# Error multiplication in a decision-feedback receiver, read backwards

## The records and the model

**Student:** I have two error records from a receiver with a one-tap decision-feedback equaliser, and I am to find its main cursor, its postcursor and its noise. How can counts give voltages?

**Lecturer:** Through a model and one known voltage. The readings are made for the exercise. A logger marks each decision as right or wrong and stores nothing else. Among $N$ decisions it finds $K$ errors in $R$ bursts, a burst being an unbroken run of errors with a correct decision on either side. Each record starts after a correct decision and ends with one, and the two records are independent.

Record A is taken with the receiver's own noise. For record B, independent noise of rms value $\sigma_a$ = 50.0 mV, calibrated with a standard error of 0.5 mV, is added at the sampler. The counts $K$ and $R$ are rounded to the nearest ten.

| Record | Decisions $N$ | Errors $K$ | Bursts $R$ |
|---|---|---|---|
| A | 1 × 10⁸ | 6230 | 3090 |
| B | 1 × 10⁶ | 178760 | 102990 |

**Student:** And what may I assume about the signal?

**Lecturer:** The symbols $a_k=\pm1$ are independent and equally likely. The sample at time $k$ is

$$y_k=h\,a_k+bh\,a_{k-1}+w_k ,$$

with main cursor $h>0$, postcursor $bh$ with $b\ge0$, and no other cursors. The noise samples $w_k$ are Gaussian with zero mean and rms value $\sigma$, independent of each other and of the data. In record A, $\sigma=\sigma_0$; in record B, $\sigma^2=\sigma_0^2+\sigma_a^2$. Both records have the same $h$ and $b$.

This is a partial-response receiver, with $b$ near one. At $b=1$ the noiseless levels are $-2h$, $0$ and $2h$, and the middle level says that the symbol changed without saying which way. The receiver settles that with its previous decision $d_{k-1}$:

$$z_k=y_k-bh\,d_{k-1},\qquad d_k=\operatorname{sign}z_k .$$

We take the tap weight to equal the postcursor in both records, but we cannot read its value. The unknowns are $h$, $\sigma_0$ and $b$.

## From parameters to errors

**Student:** If the tap equals the postcursor, the postcursor is gone. The error rate is then a Gaussian tail, and $b$ cannot appear in it.

**Lecturer:** It is gone when the previous decision was right. Let $e_k=1$ for a wrong decision and $e_k=0$ for a right one, so that $a_{k-1}-d_{k-1}=2a_{k-1}e_{k-1}$. Multiply $z_k$ by $a_k$ and write $s_k=a_ka_{k-1}$ and $u_k=a_kw_k$:

$$a_kz_k=h\,(1+2b\,s_ke_{k-1})+u_k .$$

An error occurs when this is negative. Define

$$x=\frac h\sigma,\qquad \varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad Q(t)=\int_t^\infty\varphi(v)\,dv .$$

After a right decision the margin is $h$. After a wrong one it is $(1-2b)h$ or $(1+2b)h$, according to the sign of $s_k$. The error probabilities in the two cases are

$$p_0=Q(x),\qquad p_1=\tfrac12\left[Q\big((1-2b)x\big)+Q\big((1+2b)x\big)\right]. \tag{1}$$

**Student:** You gave the two signs of $s_k$ equal weight. But you are conditioning on an error, and errors favour certain data patterns.

**Lecturer:** They favour certain past patterns. The new symbol $a_k$ is independent of everything earlier, so $s_k$ is a fair coin whatever the past was. Because the noise is symmetric, $u_k$ is Gaussian with rms value $\sigma$ whatever the symbols are. Thus $e_k$ is fixed by $e_{k-1}$ and by a fresh pair $(s_k,u_k)$, and the errors form a two-state Markov chain.

The probability $P_k$ of an error at time $k$ obeys

$$P_k=p_0(1-P_{k-1})+p_1P_{k-1}=p_0+\lambda P_{k-1},\qquad \lambda=p_1-p_0 .$$

Since $|\lambda|<1$, a departure from the fixed point dies away as $\lambda^k$, leaving the error rate

$$P=\frac{p_0}{1+p_0-p_1}. \tag{2}$$

The feedback multiplies the error rate by $M=P/p_0=1/(1+p_0-p_1)$.

**Student:** At $b=1$ the margin after an error can be $-h$. That should make errors run on without end.

**Lecturer:** It is $-h$ when the data alternate and $3h$ when they repeat, and they repeat half the time. With $Q(-t)=1-Q(t)$, equation (1) becomes

$$p_1=\tfrac12-\tfrac12\left[Q\big((2b-1)x\big)-Q\big((2b+1)x\big)\right]. \tag{3}$$

The bracket is positive because $Q$ decreases, so $p_1<1/2$ and $M<2$. For $b>1/2$ and $x\to\infty$, the bracket and $p_0$ both tend to zero, and $M\to2$.

## From counts to probabilities

**Student:** Then I need $p_0$ and $p_1$ separately. Shouldn't I ask for the whole histogram of burst lengths?

**Lecturer:** It would add nothing. Every burst has one entry and one exit. A record therefore contains $R$ steps from right to wrong, $R$ from wrong to right, $K-R$ from wrong to wrong and $N-K-R$ from right to right. Its probability is

$$L=p_0^{R}(1-p_0)^{N-K-R}\;p_1^{K-R}(1-p_1)^{R},$$

which depends on the record through $N$, $K$ and $R$ alone. Setting the derivatives of $\ln L$ to zero gives the estimates

$$\hat p_0=\frac{R}{N-K},\qquad \hat p_1=1-\frac RK .$$

For an ergodic chain with all four step counts large, the maximum-likelihood theorem makes these estimates Gaussian, with a covariance matrix equal to the inverse of the negative second-derivative matrix of $\ln L$. The mixed derivative vanishes, so they are uncorrelated. Writing $\Delta$ for a standard error,

$$(\Delta p_0)^2=\frac{\hat p_0(1-\hat p_0)}{N-K},\qquad (\Delta p_1)^2=\frac{\hat p_1(1-\hat p_1)}{K}. \tag{4}$$

Solving $Q(x)=\hat p_0$ gives $x$. Since $Q'=-\varphi$, a small change $\delta p_0$ causes $\delta x=-\delta p_0/\varphi(x)$, so $\Delta x=\Delta p_0/\varphi(x)$.

| Quantity | Record A | Record B |
|---|---|---|
| $\hat p_0$ | 3.09 × 10⁻⁵ | 0.12541 |
| $\Delta p_0$ | 5.6 × 10⁻⁷ | 0.00037 |
| $\hat p_1$ | 0.5040 | 0.4239 |
| $\Delta p_1$ | 0.0063 | 0.0012 |
| $x$ | 4.0058 | 1.1484 |
| $\Delta x$ | 0.0043 | 0.0018 |

**Student:** I would have solved $Q(x)=K/N$ and put an error of $\sqrt K$ on the count. Is that so far off?

**Lecturer:** For record A you would get $x$ = 3.837, too low by 40 standard errors, because you would attribute the propagated errors to noise. Your error bar on $K$ would also be too small. By the recursion, an error is followed $m$ steps later by another with probability $P+(1-P)\lambda^m$. The covariance of $e_k$ and $e_{k+m}$ is therefore $P(1-P)\lambda^{|m|}$, and summing over $m$ gives, for large $N$,

$$\operatorname{var}K=NP(1-P)\,\frac{1+\lambda}{1-\lambda}.$$

The last factor is 3.0 for record A.

**Student:** You have left out the rounding.

**Lecturer:** It moves each count by at most 5. To first order that shifts $\hat p_0$ by at most $5(N-K+R)/(N-K)^2$ and $\hat p_1$ by at most $5(K+R)/K^2$. The largest of the four shifts is 0.19 of the corresponding standard error. The errors I quote leave it out.

## Finding the postcursor

**Student:** Now record A contradicts you. It has $\hat p_1$ above one half and a multiplication of 2.016. You proved that both are impossible.

**Lecturer:** I proved it for the probabilities, and an estimate scatters about its probability. The excess over one half is 0.63 standard errors. To see what that does to the inversion, differentiate (1):

$$S_b=\frac{\partial p_1}{\partial b}=x\left[\varphi\big((2b-1)x\big)-\varphi\big((2b+1)x\big)\right],$$

$$S_x=\frac{\partial p_1}{\partial x}=\tfrac12\left[(2b-1)\,\varphi\big((2b-1)x\big)-(2b+1)\,\varphi\big((2b+1)x\big)\right].$$

For $b>0$ we have $|2b-1|<2b+1$, so $S_b>0$. At fixed $x$, then, $p_1$ rises steadily from $p_0$ at $b=0$ towards $1/2$ as $b\to\infty$. There is one positive solution for $b$ if $\hat p_0<\hat p_1<1/2$, and none otherwise. The sign of $b$ has to be a premise, since (1) is even in $b$.

Record A has no solution, but it gives a bound. With $x$ held at its estimate, $p_1$ lies within two standard errors of $\hat p_1$ for every $b$ above 0.76.

**Student:** So the long, clean record cannot tell $b=1$ from $b=2$, and I am to trust the short, noisy one?

**Lecturer:** Yes, because the added noise pulls $p_1$ away from its ceiling. Record B satisfies the condition, and solving (1) gives $b$ = 0.9462. To carry the errors through, write $\delta p_1=S_b\,\delta b+S_x\,\delta x$ and insert $\delta x=-\delta p_0/\varphi(x)$:

$$\delta b=\frac{1}{S_b}\left[\delta p_1+\frac{S_x}{\varphi(x)}\,\delta p_0\right].$$

The two estimates are uncorrelated, so their contributions add in quadrature:

$$(\Delta b)^2=\frac{(\Delta p_1)^2+S_x^2\,(\Delta x)^2}{S_b^2}. \tag{5}$$

Here $S_b$ = 0.269 and $S_x$ = 0.103. The error in $\hat p_1$ contributes 0.0043 and the error in $x$ contributes 0.0007, which gives $\Delta b$ = 0.0044. The postcursor is smaller than the main cursor: $b$ lies 12 standard errors below one.

The ceiling of one half is approached much sooner at low noise, as you see when $p_1$ from (1) is plotted against $b$ with $x$ held at 4.01 for record A and at 1.15 for record B. Near $b=1$ the curve for A is already flat, and its reading $\hat p_1$ = 0.5040 lies just above it and never meets it. The curve for B is still climbing there and crosses its reading $\hat p_1$ = 0.4239 once, at $b$ = 0.9462.

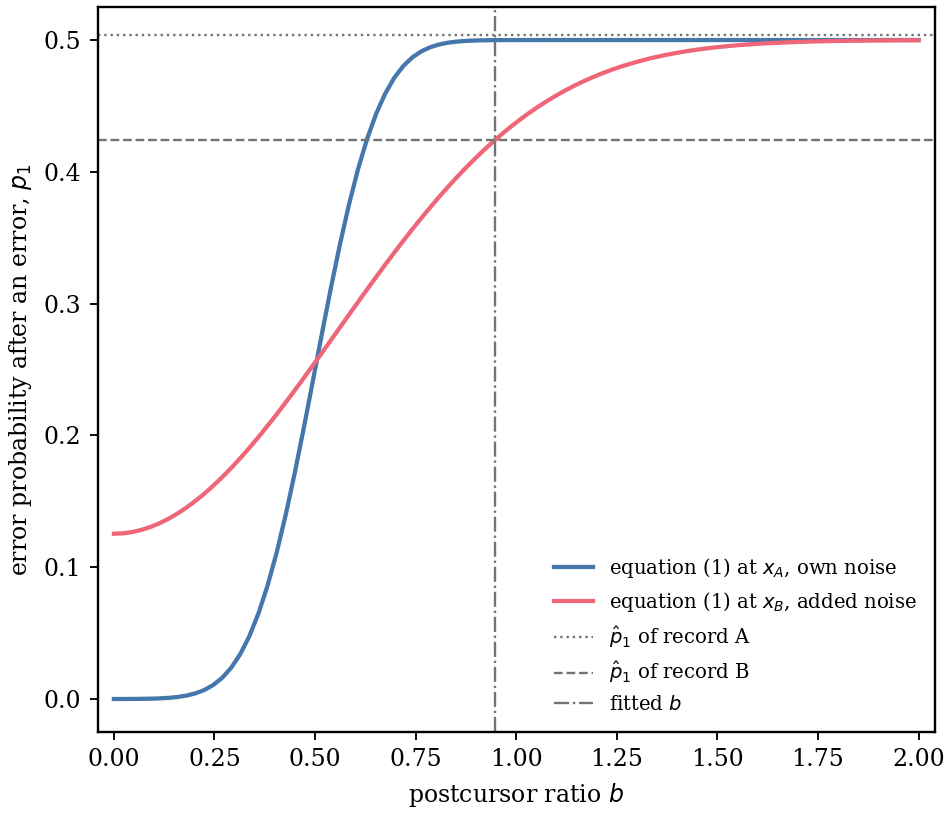

**Student:** I could skip the added noise and count for longer.

**Lecturer:** Put $K=NP$ into (4) and (5). Then $\Delta b=C/\sqrt N$, with

$$C^2=\frac1{S_b^2}\left[\frac{p_1(1-p_1)}{P}+\frac{S_x^2\,p_0(1-p_0)}{(1-P)\,\varphi(x)^2}\right].$$

At the fitted $b$, $C$ is 4.40 for the $x$ of record B and 2.4 × 10⁴ for that of record A. To match the precision of record B without added noise you would need 2.9 × 10¹³ decisions. You lose twice at large $x$: errors become rare, and what follows an error stops depending on $b$.

**Student:** Then I should add as much noise as I can.

**Lecturer:** No, because $S_b$ also vanishes as $x\to0$, where every decision is a coin toss. A numerical search between $x=1/2$ and $x=3$, at the fitted $b$, puts the minimum of $C$ at $x$ = 0.95, where $C$ = 4.13. Record B has a standard error 1.06 times the smallest that this range allows for its length.

## Finding the voltages

**Student:** Everything so far is a ratio. I still have no millivolts.

**Lecturer:** The added noise sets the scale. The two records give $1/x_A^2=\sigma_0^2/h^2$ and $1/x_B^2=(\sigma_0^2+\sigma_a^2)/h^2$. Subtracting,

$$h=\frac{\sigma_a}{\sqrt{x_B^{-2}-x_A^{-2}}},\qquad \sigma_0=\frac{h}{x_A}.$$

With $r=x_B^2/x_A^2$, which is 0.0822 here, logarithmic differentiation gives

$$\frac{\delta h}{h}=\frac{\delta\sigma_a}{\sigma_a}+\frac1{1-r}\left(\frac{\delta x_B}{x_B}-r\,\frac{\delta x_A}{x_A}\right),$$

$$\frac{\delta\sigma_0}{\sigma_0}=\frac{\delta\sigma_a}{\sigma_a}+\frac1{1-r}\left(\frac{\delta x_B}{x_B}-\frac{\delta x_A}{x_A}\right).$$

The errors in $\sigma_a$, $x_A$ and $x_B$ are independent, so these terms also add in quadrature. Counting contributes 0.17 % to $h$ and 0.20 % to $\sigma_0$, and the calibration contributes a larger 1.0 % to each. The results are

- $h$ = 59.93 ± 0.61 mV,
- $\sigma_0$ = 14.96 ± 0.15 mV,
- $b$ = 0.9462 ± 0.0044.

A calibration error moves $h$ and $\sigma_0$ by the same fraction. It leaves $b$ untouched, because $\sigma_a$ does not enter (1) once $x$ has been found from the counts.

**Student:** With three adjustable parameters, was agreement not guaranteed?

**Lecturer:** There were four counts, and we have not fitted $\hat p_1$ of record A. With the fitted $b$ and $x_A$, equation (3) predicts that $p_1$ falls short of one half by 8.8 × 10⁻⁵, so that $M$ = 1.9995. The reading lies 0.65 standard errors from that prediction, so the model passes its one spare test. In record B the multiplication is 1.43, so the factor of nearly two belongs to the low-noise condition.

The readings were made, with scatter added, from the assumed model values $h$ = 60 mV, $\sigma_0$ = 15 mV and $b$ = 0.95. Each inferred value lies within two standard errors of the value behind it. The inference holds for independent, equally likely symbols, independent Gaussian noise samples and a single postcursor matched by the tap, with the error bars taken to first order and for large counts.